# Bottom-up fill height and seam length in a vertical trench

## Result

A long trench of width $w$ and depth $H$ has vertical side walls and a flat floor. The floor rises at the constant rate $v_b$, and each side wall advances inward at the constant rate $v_s$. With

$$r=\frac{v_b}{v_s},\qquad \rho=\frac{v_b\,w}{2v_sH}=\frac{r\,w}{2H},$$

the outcome depends on whether $\rho$ lies below or above 1.

**Wall-limited fill, $\rho<1$.** The walls meet at $t_c=w/(2v_s)$. The floor has then risen to the height $h$, and a central seam of length $S$ runs from there to the mouth:

$$h=\frac{v_b w}{2v_s}=\rho H,\qquad S=H-\frac{v_b w}{2v_s}=H(1-\rho).$$

**Floor-limited fill, $\rho\ge 1$.** The floor reaches the mouth at $t_b=H/v_b$, no later than the walls meet. There is no seam, and at that time the gap between the walls has the width

$$g=w-\frac{2v_sH}{v_b}=w\left(1-\frac1\rho\right).$$

The condition for a seam of zero length is therefore

$$\frac{v_b}{v_s}\ \ge\ \frac{2H}{w}.$$

For a Ge trench 300 nm wide and 600 nm deep, regrown with Ge at $r=$ 3, the threshold is $2H/w=$ 4. The fill is wall-limited: the floor rises to 450 nm, and the seam is 150 nm long.

The seam shortens linearly as the rate ratio rises and vanishes at $r=$ 4; beyond this threshold a gap remains between the walls when the floor reaches the mouth, and it widens with $r$. The curves show $S$ and $g$ against $r$ for the Ge trench, with the width held at 300 nm, the depth at 600 nm and the field masked.

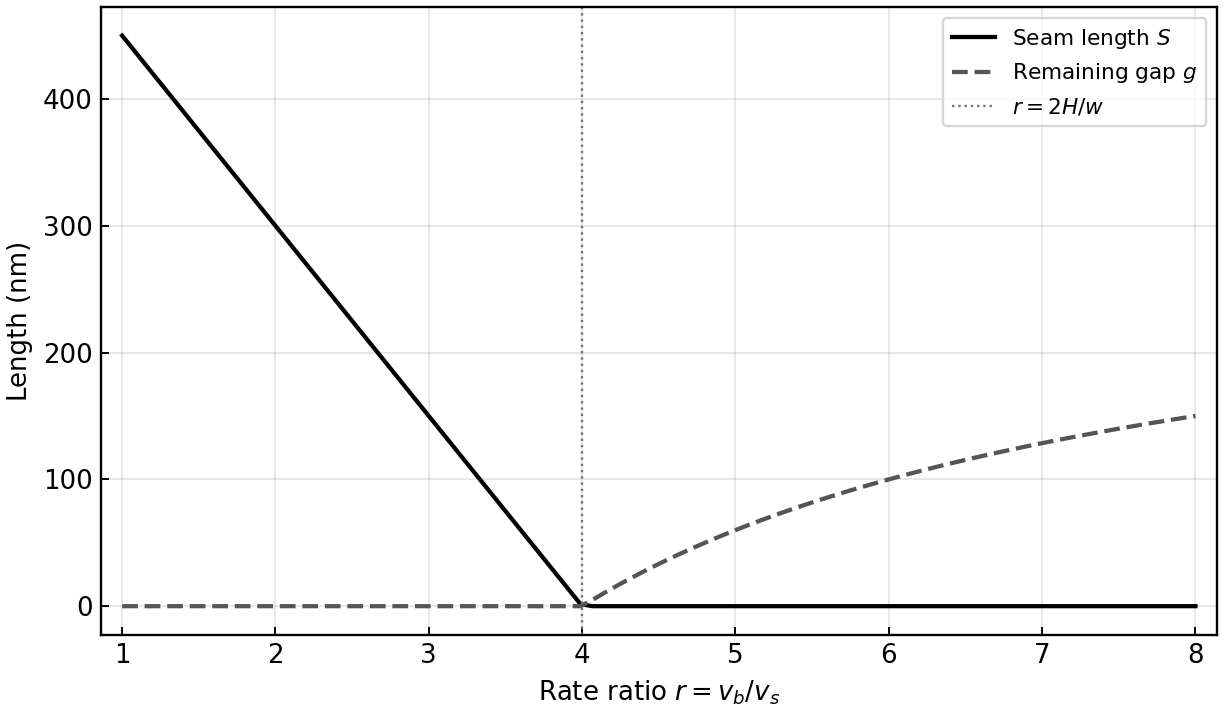

## Premises and conventions

- The trench is uniform along its length, so the problem is posed in the cross-section. Height $z$ is counted from the original floor, and the mouth is the plane $z=H$.
- The growth fronts remain horizontal and vertical planes, and no other facets appear. Rates are normal to these planes and do not depend on time or position.
- The surface beside the trench, called the field, is masked. The upper ends of the wall layers stay in the mouth plane. A later section lifts this premise.
- The seam is the line in the cross-section along which the two wall fronts meet. Its length measures this contact and makes no statement about the crystal structure across it.

## Dimensional analysis

The five quantities $S,H,w,v_b,v_s$ contain two dimensions, length and time. They form three independent groups, for instance $S/H$, $H/w$ and $r$.

The premises permit a stronger reduction. Stretching the vertical axis by one factor and the horizontal axis by another leaves horizontal planes horizontal and vertical planes vertical. Vertical length, horizontal length and time can thus be given separate units. The quantities $S$ and $H$ are vertical lengths, $w$ is a horizontal length, $v_b$ is a vertical rate and $v_s$ a horizontal one. Five quantities with three dimensions leave two groups, so

$$\frac{S}{H}=F(\rho),\qquad F(\rho)=\max(0,\,1-\rho).$$

Dimensional analysis supplies the single argument $\rho$; the motion of the fronts supplies the function $F$.

Two scaling rules follow. If $w$ and $H$ are multiplied by the same factor at fixed $r$, then $\rho$ is unchanged and $S$ is multiplied by that factor. If $w$ alone is halved, $\rho$ is halved, and $r$ must double to restore the same $\rho$.

## Limits of each parameter

In each row one parameter varies and the other three of $w,H,v_b,v_s$ are fixed. The second term of each expression is the leading correction to its limit. Since the expressions terminate there, they hold up to the crossover.

| Parameter | Below the crossover | Above the crossover | Crossover |
|---|---|---|---|
| $w$ | $S=H-rw/2$ | $g=w-2H/r$ | $w^*=2H/r$ |
| $H$ | $g=w-2H/r$ | $S=H-rw/2$ | $H^*=rw/2$ |
| $v_b$ | $S=H-v_bw/(2v_s)$ | $g=w-2v_sH/v_b$ | $v_b^*=2v_sH/w$ |
| $v_s$ | $g=w-2v_sH/v_b$ | $S=H-v_bw/(2v_s)$ | $v_s^*=v_bw/(2H)$ |

A narrow trench, a slow floor or fast walls give $S\to H$. In a deep trench $S$ grows with $H$ but stays shorter by the fixed length $rw/2$, so $S/H\to1$ with the correction $-rw/(2H)$. A wide trench, a fast floor or slow walls give $g/w\to1$ with the correction $-1/\rho$.

For the Ge trench at $r=$ 3, the crossover width at the given depth is 400 nm. The crossover depth at the given width is 450 nm.

## Shares of floor and walls

Let $f_b$ be the fraction of the trench cross-section filled by growth on the floor. Then

$$f_b=\begin{cases}\rho/2, & \rho\le1,\\[2pt] 1-1/(2\rho), & \rho\ge1.\end{cases}$$

The walls fill the fraction $1-f_b$. For small $\rho$ the walls fill the whole section, with the leading correction $-\rho/2$. For large $\rho$ the floor does, with the leading correction $-1/(2\rho)$. At $\rho=1$ both branches have the value $1/2$ and the slope $1/2$. The share thus passes smoothly to first order through the point at which the seam vanishes.

## Growth on the field

Let the field and the upper ends of the wall layers rise at the rate $v_t=\varphi v_b$ with $\varphi\ge0$, while the walls remain vertical up to the rising top. The total seam length, including the part above the original mouth, is

$$L=H\left[1-(1-\varphi)\rho\right]$$

as long as this is positive. For $\varphi<1$ the seam vanishes when

$$\frac{v_b}{v_s}\ \ge\ \frac{2H}{w}\,\frac{1}{1-\varphi}.$$

- **Small $\varphi$.** For $\rho<1$ the seam is longer than $S$ by $\varphi\rho H$. The threshold for $r$ rises by the factor $1+\varphi$ to first order.
- **$\varphi$ near 1.** With $\delta=1-\varphi$, the seam is $L=H(1-\delta\rho)$, and the threshold grows as $1/\delta$.
- **$\varphi=1$.** Floor and field rise together, so $L=H$ for every finite $r$. Raising the rate ratio does not remove the seam.
- **$\varphi>1$.** The trench deepens during growth, and $L>H$.

The last two cases show why the mask belongs to the premises of the fill condition. If the field of the Ge trench is bare and grows at the floor rate, the seam is 600 nm long instead of 150 nm. At $\varphi=$ 0.5 it is 375 nm long.

## Proofs

**Fill height and seam.** At time $t$ the gap between the walls is $w-2v_st$, and the open depth is $H-v_bt$. The gap closes at $t_c=w/(2v_s)$, and the depth vanishes at $t_b=H/v_b$. Their ratio is

$$\frac{t_c}{t_b}=\frac{v_bw}{2v_sH}=\rho .$$

If $\rho<1$, the gap closes first. The wall fronts are vertical, so they meet at the same moment at every height still open, which is the interval from $v_bt_c$ to $H$. Its length is $S$. If $\rho\ge1$, the depth vanishes no later than the gap. Inserting $t_b$ into $w-2v_st$ gives $g$. At $\rho=1$ both $S$ and $g$ are zero, so equality belongs to the seam-free condition.

**Shares.** The floor has the width $w-2v_st$ and advances at $v_b$. For $\rho\le1$ its growth fills the area

$$\int_0^{t_c}v_b(w-2v_st)\,dt=\frac{v_bw^2}{4v_s}=\frac{\rho}{2}\,wH .$$

For $\rho\ge1$ the upper limit is $t_b$, and the area is

$$\int_0^{t_b}v_b(w-2v_st)\,dt=wH-\frac{v_sH^2}{v_b}=\left(1-\frac{1}{2\rho}\right)wH .$$

Division by $wH$ gives $f_b$.

**Field growth.** The top lies at $H+v_tt$ and the floor at $v_bt$. Their distance at $t_c$ is

$$L=H-(v_b-v_t)\frac{w}{2v_s}=H\left[1-(1-\varphi)\rho\right].$$

Setting $L\le0$ gives the threshold for $\varphi<1$. Its expansion follows from $1/(1-\varphi)=1+\varphi+\dots$

## Approach to closure

The change of trench shape gives a second reading of $\rho$. Let $x=t/t_c$. The ratio of open depth to open width is

$$a(x)=\frac{H-v_bt}{w-2v_st}=\frac{H}{w}\,\frac{1-\rho x}{1-x}=\frac{H}{w}\left[\rho+\frac{1-\rho}{1-x}\right].$$

At early times this becomes $a=(H/w)[1+(1-\rho)x+\dots]$. For $\rho<1$ the aspect ratio increases and diverges at closure. For $\rho=1$ it stays constant until the trench vanishes. For $\rho>1$ it falls to zero at $x=1/\rho$. The fill condition is thus the condition that growth does not increase the aspect ratio.

For $\rho<1$, let $\varepsilon=1-x$ be the remaining fraction of the closing time. The open fraction of the cross-section is

$$u=(1-x)(1-\rho x)=(1-\rho)\,\varepsilon+\rho\,\varepsilon^2 .$$

The final decrease is linear in $\varepsilon$, with a quadratic correction. The two terms are equal at $\varepsilon^*=(1-\rho)/\rho$, which falls within the growth period when $\rho>1/2$. As $\rho\to1$ the linear regime shrinks to zero, and at $\rho=1$ the open area closes as $\varepsilon^2$.

## Numbers for the Ge trench

The lengths follow from $w$, $H$ and $r$. Times require one rate, for which a wall rate $v_s=$ 0.1 nm/s is assumed. The floor rate of the model is then 0.300 nm/s.

- The control parameter is $\rho=$ 0.750.
- The walls meet after 1500 s; the floor would need 2000 s to reach the mouth.
- The floor supplies the fraction 0.375 of the fill.
- The aspect ratio rises from 2 at the start to 2.50 at half the closing time.
- The linear and quadratic terms of the open area are equal after 1000 s.

The following widths are compared at the same depth and rate ratio.

| $w$ (nm) | $\rho$ | Seam $S$ (nm) | Gap $g$ (nm) | Floor share $f_b$ |
|---|---|---|---|---|
| 100 | 0.250 | 450 | 0 | 0.125 |
| 200 | 0.500 | 300 | 0 | 0.250 |
| 300 | 0.750 | 150 | 0 | 0.375 |
| 500 | 1.25 | 0 | 100 | 0.600 |

**Sensitivity.** If $r$ changes by the fraction $\eta$, then $\rho$ becomes $\rho(1+\eta)$, and in the wall-limited regime

$$\frac{\Delta S}{S}=-\frac{\rho}{1-\rho}\,\eta .$$

The amplification $\rho/(1-\rho)$ equals 1 at $\rho=1/2$ and diverges as $\rho\to1$. For the Ge trench it is 3. An increase of $r$ by 5 % shortens the seam from 150 nm to 128 nm.

**Above the threshold.** At a rate ratio of 5 the same trench has $\rho=$ 1.25. Under a masked field the floor reaches the mouth while the walls are still 60 nm apart. With field growth, the fill remains seam-free up to $\varphi=1-1/\rho=$ 0.200. Beyond this value the top rises fast enough for the walls to meet before the floor reaches it, and a seam returns.